\section*{Five delay classes of a wire in a coupled bus}

A wire in a bus charges a capacitance to ground and a capacitance to each of its neighbours. The charge taken by the coupling capacitances depends on what the neighbours do during the same transition, and so does the delay. This page derives the switched-charge delay of an inner wire,
\begin{equation}
T_p=t_0\,(1+pq),\qquad t_0=kRC_g,\qquad q=\frac{C_c}{C_g},\qquad p\in\{0,1,2,3,4\}.
\label{eq:result}
\end{equation}
Here $R$ is the series resistance of driver and wire, $C_g$ is the capacitance of the wire to ground, and $C_c$ is its capacitance to \emph{one} neighbour. The factor $k$ depends on how the resistance is divided between driver and wire. The class index $p$ is a sum over the two neighbours, each of which contributes $0$ if it switches in the same direction, $1$ if it is quiet and $2$ if it switches in the opposite direction.

\subsection*{Premises}

\begin{enumerate}
\item[P1.] The bus consists of $N\ge 3$ identical, uniform, parallel wires of length $L$, numbered $i=1,\dots,N$ across the bus. Wires $2$ to $N-1$ have two neighbours and are called inner wires. The coordinate $x$ runs from the driven end, $x=0$, to the far end, $x=L$.

\item[P2.] Per unit length, each wire has a resistance $r$, a capacitance $c_g$ to ground and a capacitance $c_c$ to each adjacent wire. All three are positive constants. The model contains no inductance, no leakage and no capacitance between wires that are not adjacent. The totals are $R_w=rL$, $C_g=c_gL$ and $C_c=c_cL$.

\item[P3.] Each wire is driven at $x=0$ by an ideal voltage source $U_i(t)$ through a constant resistance $R_d\ge 0$. This resistance is the same for all wires, whether they switch or not. The far ends are open, and $R=R_d+R_w$.

\item[P4.] Before $t=0$ the bus is at rest, with each wire at its source voltage $U_i^0$, which is either $0$ or the supply voltage $V_{DD}$. One transition follows, with simultaneous, identical, full-swing edges:
\begin{equation}
U_i(t)=U_i^0+\sigma_iV_{DD}\,f(t),\qquad \sigma_i\in\{+1,0,-1\}.
\label{eq:source}
\end{equation}
The values $+1$, $0$ and $-1$ denote a rising, a quiet and a falling wire. The common edge shape $f$ rises from $0$ at $t=0$ to $1$ at a finite time $t_e$ and stays at $1$ afterwards. An ideal step is understood as the limit $t_e\to0$.
\end{enumerate}

\subsection*{Definition of the delay}

Let $V_i(x,t)$ be the voltage of wire $i$ relative to ground. For a switching wire, $\sigma_i=\pm1$, define the normalised far-end response
\begin{equation}
y_i(t)=\frac{V_i(L,t)-U_i^0}{\sigma_iV_{DD}} .
\label{eq:y}
\end{equation}
The \emph{switched-charge delay} $T$ of that wire is the signed area between the normalised source and the normalised response:
\begin{equation}
T=\int_0^\infty\bigl[f(t)-y_i(t)\bigr]\,dt
=\frac{1}{\sigma_iV_{DD}}\int_0^\infty\bigl[U_i(t)-V_i(L,t)\bigr]\,dt .
\label{eq:def}
\end{equation}
If the response is a copy of the source shifted by a time $t_d$, the area equals $t_d$, because the swing of both curves is $1$. The definition does not require the response to be monotonic. Step 2 shows that the integral converges, and Step 4 shows that it is proportional to the charge delivered by the driver, which is the reason for its name.

\subsection*{Step 1: the line equations}

Let $\lambda_i(x,t)$ be the charge per unit length on wire $i$. Each capacitance attached to the wire contributes its value times the voltage of the wire minus the voltage of the other electrode. For an inner wire, P2 therefore gives
\begin{equation}
\lambda_i=c_gV_i+c_c\,(V_i-V_{i-1})+c_c\,(V_i-V_{i+1}).
\label{eq:charge}
\end{equation}
For the two outer wires the term of the missing neighbour is absent.

Count the current $I_i(x,t)$ as positive towards increasing $x$. Ohm's law and conservation of charge, applied to a short segment, read
\begin{equation}
\frac{\partial V_i}{\partial x}=-rI_i,\qquad
\frac{\partial I_i}{\partial x}=-\frac{\partial\lambda_i}{\partial t}.
\label{eq:line}
\end{equation}
The driver and the open end of P3 supply the boundary conditions
\begin{equation}
V_i(0,t)=U_i(t)-R_dI_i(0,t),\qquad I_i(L,t)=0 .
\label{eq:bc}
\end{equation}

\subsection*{Step 2: the bus settles}

Collect the voltages and charges into vectors and write Eq.~\eqref{eq:charge} as $\boldsymbol\lambda=\mathbf{c}\,\mathbf{V}$. The matrix $\mathbf{c}$ is real and symmetric, and its quadratic form is
\begin{equation}
\mathbf{V}^{\mathsf T}\mathbf{c}\,\mathbf{V}
=c_g\sum_{i=1}^{N}V_i^2+c_c\sum_{i=1}^{N-1}(V_{i+1}-V_i)^2 .
\label{eq:form}
\end{equation}
The second sum cannot be negative. By the spectral theorem, $\mathbf{c}$ thus has an orthogonal basis of eigenvectors, with eigenvalues $c_m\ge c_g>0$.

For $t>t_e$ the sources are constant. Consider the deviations $W_i=V_i-U_i(t_e)$. Eliminating the currents from Eqs.~\eqref{eq:line} and \eqref{eq:bc} gives
\begin{equation}
\frac{\partial^2\mathbf{W}}{\partial x^2}=r\,\mathbf{c}\,\frac{\partial\mathbf{W}}{\partial t},\qquad
\mathbf{W}\big|_{x=0}=\frac{R_d}{r}\,\frac{\partial\mathbf{W}}{\partial x}\bigg|_{x=0},\qquad
\frac{\partial\mathbf{W}}{\partial x}\bigg|_{x=L}=0 .
\label{eq:diffusion}
\end{equation}
The boundary conditions are the same for every wire, so they also hold for each component of $\mathbf{W}$ in the eigenbasis of $\mathbf{c}$. The problem therefore splits into $N$ independent diffusion equations.

Each of them has separated solutions $X(x)\exp[-\mu t/(rc_m)]$, where $-X''=\mu X$ and $X$ obeys the boundary conditions of Eq.~\eqref{eq:diffusion}. This is a regular Sturm--Liouville problem, so its eigenfunctions are complete and its eigenvalues are real and discrete, with a smallest one. Multiplying by $X$ and integrating by parts gives
\begin{equation}
\mu\int_0^L X^2\,dx=\int_0^L (X')^2\,dx+\frac{R_d}{r}\,X'(0)^2 .
\label{eq:mu}
\end{equation}
The right side is positive unless $X$ is constant, and the condition at $x=0$ forces a constant $X$ to vanish. Every $\mu$ is therefore positive, and the deviations decay exponentially. Hence the integral in Eq.~\eqref{eq:def} converges, and over the whole transition the voltage at every point of wire $i$ changes by
\begin{equation}
\Delta V_i=\sigma_iV_{DD}.
\label{eq:dv}
\end{equation}
A quiet wire may be disturbed during the transition, but it returns to its initial voltage.

\subsection*{Step 3: the switched charge}

Equation~\eqref{eq:charge} is linear, so it also relates the change of charge to the changes of voltage. By Eq.~\eqref{eq:dv} the change $\Delta\lambda_i$ is independent of $x$, and the net charge gained by an inner wire is
\begin{equation}
Q_i=L\,\Delta\lambda_i
=V_{DD}\bigl[C_g\sigma_i+C_c(\sigma_i-\sigma_{i-1})+C_c(\sigma_i-\sigma_{i+1})\bigr].
\label{eq:Q}
\end{equation}
For a switching wire $\sigma_i^2=1$, so that $\sigma_i-\sigma_j=\sigma_i(1-\sigma_i\sigma_j)$ for either neighbour $j$. Taking out the common factor $\sigma_iC_g$ gives
\begin{equation}
Q_i=\sigma_iV_{DD}\,C_g\,(1+pq),\qquad
p=(1-\sigma_i\sigma_{i-1})+(1-\sigma_i\sigma_{i+1}).
\label{eq:p}
\end{equation}
Each bracket in $p$ is the change of voltage across one coupling capacitance, measured in units of the wire's own swing $\sigma_iV_{DD}$. There are three cases.
\begin{itemize}
\item The neighbour switches in the same direction. Then $\sigma_i\sigma_j=1$, the voltage across the capacitance ends where it began, and the bracket is $0$.
\item The neighbour is quiet. Then $\sigma_j=0$, the voltage across the capacitance changes by one swing, and the bracket is $1$.
\item The neighbour switches in the opposite direction. Then $\sigma_i\sigma_j=-1$, the voltage across the capacitance goes from $-\sigma_iV_{DD}$ to $+\sigma_iV_{DD}$, and the bracket is $2$.
\end{itemize}
Reversing all the $\sigma$ leaves $p$ unchanged, so a rising pattern and its falling counterpart have the same index.

\subsection*{Step 4: from charge to delay}

Integrate the second of Eqs.~\eqref{eq:line} from $x$ to $L$ and use $I_i(L,t)=0$. The current at $x$ is then the rate at which the charge beyond $x$ grows:
\begin{equation}
I_i(x,t)=\frac{\partial}{\partial t}\int_x^L\lambda_i(x',t)\,dx' .
\label{eq:current}
\end{equation}
Integrating over time, with $\Delta\lambda_i=Q_i/L$ at every point, gives the net charge that passes $x$:
\begin{equation}
\int_0^\infty I_i(x,t)\,dt=Q_i\left(1-\frac{x}{L}\right).
\label{eq:passed}
\end{equation}
In particular, the driver at $x=0$ delivers the charge $Q_i$.

Next, integrate the first of Eqs.~\eqref{eq:line} from $0$ to $L$ and add the drop across the driver from Eq.~\eqref{eq:bc}:
\begin{equation}
U_i(t)-V_i(L,t)=R_dI_i(0,t)+r\int_0^LI_i(x,t)\,dx .
\label{eq:drop}
\end{equation}
The left side is the integrand of Eq.~\eqref{eq:def}. Integrating over time and inserting Eq.~\eqref{eq:passed} gives
\begin{equation}
\int_0^\infty\bigl[U_i-V_i(L,t)\bigr]dt
=R_dQ_i+rQ_i\int_0^L\left(1-\frac{x}{L}\right)dx
=\left(R_d+\frac{R_w}{2}\right)Q_i .
\label{eq:area}
\end{equation}
The driver resistance counts in full because all of the charge passes through it. The wire resistance counts by half because the charge passing a point falls linearly from $Q_i$ to zero along the wire.

Divide by $\sigma_iV_{DD}$ and insert Eq.~\eqref{eq:p}. Labelling the delay by its index $p$, we obtain
\begin{equation}
T_p=kR\,(C_g+pC_c)=t_0\,(1+pq),\qquad
k=\frac{R_d+R_w/2}{R_d+R_w}.
\label{eq:final}
\end{equation}
This is Eq.~\eqref{eq:result}, valid under P1--P4 for the delay defined in Eq.~\eqref{eq:def}. The factor $k$ runs from $1/2$, for a distributed wire with an ideal driver, to $1$, for a wire whose resistance lies entirely in the driver. The supply voltage and the edge shape have dropped out. The wires beyond the nearest neighbours have dropped out as well, since their switching does not enter $Q_i$.

\subsection*{Step 5: the five classes and their weights}

Each neighbour contributes $0$, $1$ or $2$, so the nine combinations of neighbour behaviour give five values of $p$. Because $q>0$, these correspond to five distinct delays with equal spacing:
\begin{equation}
T_{p+1}-T_p=t_0q=kRC_c,\qquad \frac{T_4}{T_0}=1+4q .
\label{eq:spacing}
\end{equation}
The time $t_0=T_0$ is the delay when both neighbours move with the wire. A wire between two quiet neighbours has the longer delay $T_2=t_0(1+2q)$. For an outer wire one bracket of Eq.~\eqref{eq:p} is absent, and $p$ is $0$, $1$ or $2$.

To assign probabilities, add the premise of random data: the old and new levels of all wires are independent, and each is high or low with equal probability. Given that wire $i$ switches, a neighbour has four equally likely pairs of old and new level. One pair is a switch in the same direction, two are quiet and one is an opposite switch. The generating function of one neighbour's contribution is therefore $(1+2z+z^2)/4=(1+z)^2/4$. The two neighbours are independent, so their generating functions multiply to $(1+z)^4/16$, and class $p$ has the probability $\binom{4}{p}/16$.

\begin{center}
\begin{tabular}{clcc}
\hline
$p$ & Neighbours & Combinations & Probability\\
\hline
0 & both same & 1 & 1/16\\
1 & one same, one quiet & 2 & 1/4\\
2 & both quiet, or one same and one opposite & 3 & 3/8\\
3 & one quiet, one opposite & 2 & 1/4\\
4 & both opposite & 1 & 1/16\\
\hline
\end{tabular}
\end{center}

This binomial distribution has mean $2$ and variance $1$. Since $T_p$ is linear in $p$, the mean delay and its standard deviation are
\begin{equation}
\langle T\rangle=t_0(1+2q),\qquad \delta T=t_0q,\qquad
\frac{\delta T}{\langle T\rangle}=\frac{q}{1+2q}.
\label{eq:stats}
\end{equation}
If the data are instead restricted so that adjacent wires never switch in opposite directions, each bracket in $p$ is at most $1$, and the delay is at most $T_2$.

\subsection*{Step 6: a check against explicit waveforms}

Take three wires, an ideal step and the limit $R_w\to0$, so that $k=1$ and each wire has a single voltage. Let the centre wire rise, $\sigma_2=1$, which makes $p=2-\sigma_1-\sigma_3$. The driver current $(U_i-V_i)/R$ equals the rate of change of the charge on wire $i$. With $u_i=(V_i-U_i^0)/V_{DD}$ this gives, for $t>0$,
\begin{equation}
t_0\,\mathbf{M}\,\frac{d\mathbf{u}}{dt}+\mathbf{u}=\boldsymbol\sigma,\qquad
\mathbf{M}=\begin{pmatrix}1+q&-q&0\\-q&1+2q&-q\\0&-q&1+q\end{pmatrix},
\label{eq:three}
\end{equation}
with $\mathbf{u}(0)=0$. The eigenvectors of $\mathbf{M}$ are $(1,1,1)$, $(1,0,-1)$ and $(1,-2,1)$, with eigenvalues $1$, $1+q$ and $1+3q$. In this basis the switching pattern is
\begin{equation}
\boldsymbol\sigma=\left(1-\frac p3\right)(1,1,1)+\frac{\sigma_1-\sigma_3}{2}\,(1,0,-1)-\frac p6\,(1,-2,1).
\label{eq:modes}
\end{equation}
Each component of $\mathbf{u}$ approaches its final value with a time constant equal to $t_0$ times its eigenvalue. The second eigenvector vanishes on the centre wire, whose response is therefore
\begin{equation}
y_2(t)=1-\left(1-\frac p3\right)e^{-t/t_0}-\frac p3\,e^{-t/[(1+3q)t_0]} .
\label{eq:wave}
\end{equation}
The area between the step and this response is
\begin{equation}
\int_0^\infty(1-y_2)\,dt=\left(1-\frac p3\right)t_0+\frac p3\,(1+3q)\,t_0=t_0(1+pq),
\label{eq:check}
\end{equation}
in agreement with Eq.~\eqref{eq:final}.

The same waveform separates the switched-charge delay from the time at which the wire crosses half swing. For $p=0$ and $p=3$, Eq.~\eqref{eq:wave} contains a single exponential, and the crossing occurs at $T_p\ln2$. For $p=1$ the response exceeds $\frac23(1-e^{-t/t_0})$ at all $t>0$, so the crossing occurs before $t_0\ln4$ whatever the value of $q$. The delay $T_1=t_0(1+q)$, in contrast, grows without bound with $q$. No single constant factor therefore converts the switched-charge delays into half-swing times for all $p$ and $q$.

\subsection*{Step 7: lowering the lateral capacitance with an air gap}

Let the wires have width $w$, height $H$ and spacing $d$. They lie between two ground planes, each separated from the wires by a thickness $h$ of dielectric with relative permittivity $\varepsilon_d$. Adopt a parallel-plate model: the field is vertical between the wires and the planes, lateral between facing side walls, and has no fringing part. With the spaces between the wires filled by the same dielectric (superscript f),
\begin{equation}
C_g=\frac{2\varepsilon_0\varepsilon_d\,wL}{h},\qquad
C_c^{\mathrm f}=\frac{\varepsilon_0\varepsilon_d\,HL}{d},
\label{eq:plates}
\end{equation}
where $\varepsilon_0$ is the vacuum permittivity.

Now open a gap of relative permittivity $1$ over the full height of each space (superscript a), leaving a dielectric liner of thickness $b<d/2$ on each side wall. The interfaces carry no free charge, so the displacement field $D$ is the same in the liners and the gap. The voltage across the space is $(D/\varepsilon_0)(2b/\varepsilon_d+d-2b)$, and the charge on a side wall is $DHL$. Their ratio gives
\begin{equation}
C_c^{\mathrm a}=\frac{\varepsilon_0HL}{2b/\varepsilon_d+d-2b}=\gamma\,C_c^{\mathrm f},\qquad
\gamma=\frac{d}{2b+\varepsilon_d(d-2b)} .
\label{eq:gap}
\end{equation}
For $\varepsilon_d>1$ the denominator of $\gamma$ exceeds $d$, so $\gamma<1$.

In this model the gap changes neither $R$ nor $C_g$. It leaves $t_0$ fixed and replaces $q^{\mathrm f}$ by $q^{\mathrm a}=\gamma q^{\mathrm f}$. The fractional reduction of the delay in class $p$ is then
\begin{equation}
\frac{T_p^{\mathrm f}-T_p^{\mathrm a}}{T_p^{\mathrm f}}=(1-\gamma)\,\frac{p\,q^{\mathrm f}}{1+p\,q^{\mathrm f}} .
\label{eq:gain}
\end{equation}
It vanishes for $p=0$, increases with $p$ and stays below $1-\gamma$. The class spacing and the standard deviation are both multiplied by $\gamma$. Comparing $1+4\gamma q^{\mathrm f}$ with $1+2q^{\mathrm f}$ shows that $T_4^{\mathrm a}<T_2^{\mathrm f}$ if and only if $\gamma<1/2$.

\subsection*{Numerical illustration: an air-gapped copper bus}

Consider a model copper bus in which all of the following parameters are assumed round values, so that the results belong to the model. The wires have length $L=$~200~$\mu$m, width $w=$~40~nm, height $H=$~80~nm and spacing $d=$~40~nm, and their assumed effective resistivity is $\rho=$~30~$\Omega\,$nm. The dielectric has $h=$~80~nm and $\varepsilon_d=$~2.5, the liners have $b=$~5~nm, and the drivers have $R_d=$~1~k$\Omega$.

The wire resistance is $R_w=\rho L/(wH)=$~1.875~k$\Omega$, so that $R=$~2.875~k$\Omega$ and $k=$~0.674. Equation~\eqref{eq:plates} gives $C_g=$~4.43~fF, and hence $t_0=$~8.58~ps. The gap lowers the coupling capacitance from 8.85~fF to 4.17~fF, a factor $\gamma=$~0.471. The coupling ratio falls from $q^{\mathrm f}=$~2 to $q^{\mathrm a}=$~0.941. Equations~\eqref{eq:final} and \eqref{eq:gain} then give the five classes.

\begin{center}
\begin{tabular}{cccc}
\hline
$p$ & $T_p^{\mathrm f}$, filled (ps) & $T_p^{\mathrm a}$, air gap (ps) & Reduction (\%)\\
\hline
0 & 8.58 & 8.58 & 0\\
1 & 25.7 & 16.7 & 35.3\\
2 & 42.9 & 24.7 & 42.4\\
3 & 60.0 & 32.8 & 45.4\\
4 & 77.2 & 40.9 & 47.1\\
\hline
\end{tabular}
\end{center}

The ratio of the slowest to the fastest class drops from 9 to 4.76. For random data the mean delay is the entry for $p=2$. The standard deviation, which equals the class spacing, drops from 17.2~ps to 8.07~ps, that is, from 40\% to 32.7\% of the respective mean.

Since $\gamma<1/2$ here, the slowest class of the air-gapped bus, at 40.9~ps, is faster than class $2$ of the filled bus, at 42.9~ps. In this model, the air-gapped bus carrying unrestricted data thus has a shorter worst-case switched-charge delay than the filled bus with opposite transitions on adjacent wires forbidden.

The five delays fan out from a common value as equally spaced straight lines when $T_p$ is plotted against the coupling ratio $q$, with $t_0$ held at 8.58~ps. The air gap moves the bus from $q^{\mathrm f}=$~2 to $q^{\mathrm a}=$~0.941, where the fan is narrower and even the line for $p=4$ lies just below the marked level $T_2^{\mathrm f}$.

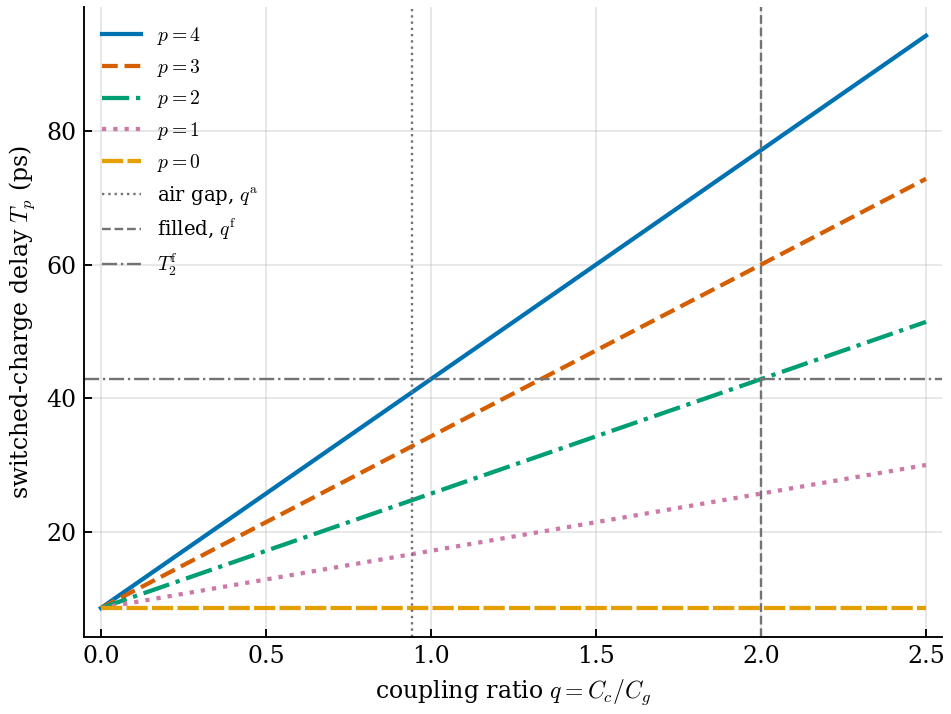

